Permittivity dispersion tied to a flat dielectric loss: comments in the margin

The statement under comment. Let a gate oxide have a relaxation loss ε″ that keeps the value L over a wide band of angular frequency ω. Then, well inside the band,

dε′/d ln ω = −(2/π) L,

so ε′ falls by (2 ln 10/π) L = 1.47 L per decade.

1. On "permittivity": which part is meant

Fields vary as exp(−iωt), and ε = ε′ + iε″ is the relative permittivity, with ε″ ≥ 0 for a passive oxide at ω > 0. Write

ε(ω) = ε_h + χ(ω).

Here ε_h collects the electronic and lattice response. It is taken as real and constant over the frequencies considered. The relaxation response is χ = χ′ + iχ″. Hence dε′/d ln ω = dχ′/d ln ω, and the loss in the statement is χ″.

With the opposite convention, exp(+iωt) and ε = ε′ − iε″, every equation is replaced by its complex conjugate. The relation between ε′ and ε″ keeps its sign.

2. On "by causality": the premises and the contour

The polarisation follows the field and does not precede it. The premises on χ, of which the analyticity in (a) expresses this, are:

(a) χ is analytic in the upper half of the complex ω plane and continuous up to the real axis;
(b) χ tends uniformly to zero as |ω| → ∞ there;
(c) a real field gives a real polarisation, so χ(−ω) is the complex conjugate of χ(ω), and χ″ is odd.

Integrate χ(z)/(z − ω) along the real axis from −R to R, passing above the point ω on a small semicircle, and close the path with a large semicircle in the upper half-plane. No singularity is enclosed, so the total is zero. On the large arc the integral is at most πR·max|χ|/(R − ω), which vanishes as R → ∞ by (b). The small arc runs clockwise and gives −iπχ(ω) as its radius shrinks. Therefore

P∫ χ(x)/(x − ω) dx = iπχ(ω), with x from −∞ to ∞,

where P denotes the principal value. The imaginary part reads

χ′(ω) = (1/π) P∫ χ″(x)/(x − ω) dx.

Since χ″ is odd, the negative half of the axis contributes ∫ χ″(x)/(x + ω) dx over positive x. Adding 1/(x − ω) + 1/(x + ω) = 2x/(x² − ω²) gives the Kramers–Kronig relation

χ′(ω) = (2/π) P∫ x χ″(x)/(x² − ω²) dx, with x from 0 to ∞.

3. On "flat": the integral across the pole

Let χ″(x) = L for ω₁ ≤ x ≤ ω₂, and let ω lie strictly between these edges. An antiderivative of x/(x² − ω²) is ½ ln|x² − ω²|. Cut out the interval from ω − η to ω + η. The two inner ends contribute

½ ln[ω² − (ω − η)²] − ½ ln[(ω + η)² − ω²] = ½ ln[(2ω − η)/(2ω + η)],

which tends to zero with η. The outer ends remain, and the flat band contributes

χ′_band = (L/π) ln[(ω₂² − ω²)/(ω² − ω₁²)].

Differentiate with respect to ln ω, that is, apply ω d/dω:

dχ′_band/d ln ω = −(2L/π) [ω²/(ω₂² − ω²) + ω²/(ω² − ω₁²)].

With the abbreviations

r₁ = ω₁²/(ω² − ω₁²) and r₂ = ω²/(ω₂² − ω²),

this becomes −(2L/π)(1 + r₁ + r₂).

4. On "wide": what the loss outside the band can do

The Kramers–Kronig integral runs over all frequencies, so the loss outside the band also enters. For x outside the band, the derivative of x/(x² − ω²) with respect to ln ω is 2ω²x/(x² − ω²)². It may be taken under the integral: χ″ is bounded by (a) and (b), the denominator stays away from zero, and the integrand falls at least as fast as 1/x³. The outside contribution is

(4ω²/π) ∫_out x χ″(x)/(x² − ω²)² dx.

To compare it with the band term, evaluate the same integral for a constant loss L. Below the band,

ω² ∫ 2x/(x² − ω²)² dx from 0 to ω₁ = ω²/(ω² − ω₁²) − 1 = r₁.

Above it,

ω² ∫ 2x/(x² − ω²)² dx from ω₂ to ∞ = ω²/(ω₂² − ω²) = r₂.

A constant outside loss L would thus contribute (2L/π)(r₁ + r₂), which cancels the edge terms of comment 3. Adding and subtracting it gives

dε′/d ln ω = −(2/π) L + (4ω²/π) ∫_out x [χ″(x) − L]/(x² − ω²)² dx.

If |χ″ − L| ≤ D outside the band, the last term has magnitude at most (2D/π)(r₁ + r₂). At fixed D it vanishes as ω₁/ω → 0 and ω/ω₂ → 0. This proves the statement, and it gives "well inside the band" a measure: r₁ + r₂ must be small compared with L/D.

5. On "constant loss": why the band has to end

Hold ω and ω₁ fixed and let ω₂ grow. The contribution χ′_band in comment 3 then grows without limit, as (2L/π) ln ω₂. A flat loss reaching to infinite frequency would therefore require an infinite ε′, and it would violate premise (b). The slope has no such divergence, because r₂ → 0. The flat loss fixes differences of ε′ inside the band; the level of ε′ also depends on where the band ends.

6. On the factor 2/π: a count of relaxations

Consider independent Debye relaxations whose strength is spread evenly over ln τ, with density g between the times τ₁ and τ₂:

χ(ω) = g ∫ 1/(1 − iωτ) d ln τ.

The imaginary part is

χ″ = g ∫ ω/(1 + ω²τ²) dτ = g [arctan(ωτ₂) − arctan(ωτ₁)].

For ωτ₁ → 0 and ωτ₂ → ∞ it tends to πg/2. The real part is g ∫ d ln τ/(1 + ω²τ²), and its slope is

dχ′/d ln ω = −g [ω²τ₂²/(1 + ω²τ₂²) − ω²τ₁²/(1 + ω²τ₁²)],

which tends to −g in the same limit. Eliminating g = 2L/π returns the slope −(2/π) L. In this model, raising ln ω by one unit removes the strength g from the response, while the loss collects πg/2 from relaxations on both sides of ωτ = 1.

7. On "nearly constant": a tilted loss

Let the relaxation response be a power law,

χ = A (−iω/ω₀)^(−s), with A > 0, ω₀ > 0 and 0 < s < 1.

In the upper half-plane −iω has a positive real part, so the principal branch is analytic there. The function diverges at ω = 0, which premise (a) excludes, but a small semicircle of radius η around that point contributes at most a multiple of η^(1−s), which vanishes. The contour argument therefore still holds.

For ω > 0, −i = exp(−iπ/2), so

χ′ = A (ω/ω₀)^(−s) cos(πs/2) and χ″ = A (ω/ω₀)^(−s) sin(πs/2).

Differentiation gives dχ′/d ln ω = −sχ′. With y = πs/2 this is

dε′/d ln ω = −(2/π) χ″(ω) · y cot y, where y cot y = 1 − y²/3 + O(y⁴).

There is no term of first order in the tilt s, provided that the loss is taken at the same frequency as the slope.

8. On "loss": leakage has to be subtracted

A frequency-independent conductivity σ adds the current density σE to the displacement current density −iωε₀εE. It is therefore equivalent to an added permittivity iσ/(ε₀ω). For ω > 0 this term is imaginary: it raises the total loss to χ″ + σ/(ε₀ω) and leaves ε′ unchanged. The L of the statement is thus the total loss minus σ/(ε₀ω). Using the total loss would predict too steep a fall of ε′.

9. On "per decade": from slope to difference

For two frequencies ω_a < ω_b inside the band, integrate the slope over ln ω:

ε′(ω_a) − ε′(ω_b) = (2L/π) ln(ω_b/ω_a) + δ.

The bound of comment 4 integrates to |δ| ≤ (2D/π) B, with

B = ½ ln[(1 − ω₁²/ω_b²)/(1 − ω₁²/ω_a²)] + ½ ln[(ω₂² − ω_a²)/(ω₂² − ω_b²)].

The first logarithm comes from r₁ and the second from r₂. Ratios of ω equal ratios of the frequency f = ω/2π, so f may be used throughout.

10. Illustration: a model film of amorphous Ta₂O₅ over four decades

The film is a model with assumed parameters; its results are not measured properties of Ta₂O₅. The frequency runs from 100 Hz to 10⁶ Hz. The assumed relaxation loss is L = 0.2, and the assumed permittivity at the lower frequency is ε′ = 25. The loss is assumed flat from 10 Hz to 10⁷ Hz. Outside that band the relaxation loss is assumed to lie between 0 and 2L, so D = L.

The fall per decade is 1.47 × 0.2 = 0.293. Over four decades,

ε′(f_a) − ε′(f_b) = (2L/π) ln(f_b/f_a) = 1.17,

which leaves ε′ = 23.83 at the upper frequency. The unknown loss outside the band can change this difference by at most (2L/π) B = 0.00128, less than one hundredth of the difference itself.

The local fall of ε′ per decade, −dε′/d log₁₀ f, is plotted against frequency for L = 0.2 and a flat band from 10 Hz to 10⁷ Hz, with the relaxation loss outside the band set everywhere to one of its assumed limits, 0 or 2L. Between f_a and f_b both curves stay close to the constant value (2 ln 10/π) L; towards the band edges they separate from it in opposite directions.

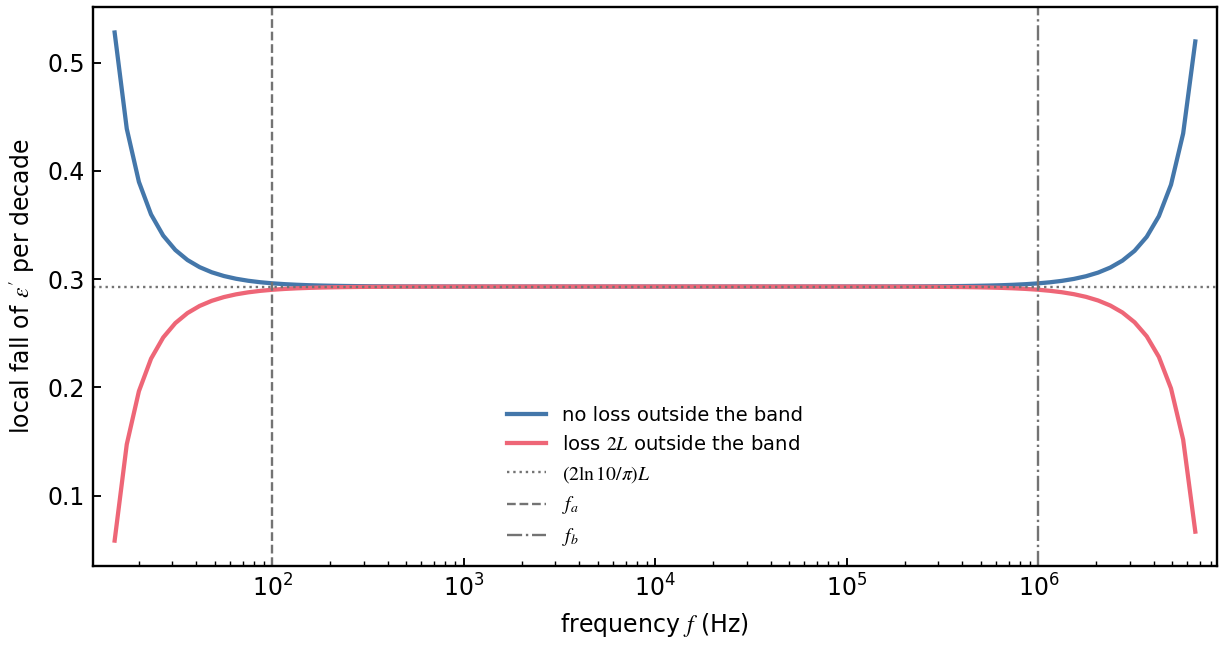

For a parallel-plate capacitor of fixed thickness t, the capacitance per area is ε₀ε′/t. In this model it falls by 4.69 percent between the two frequencies.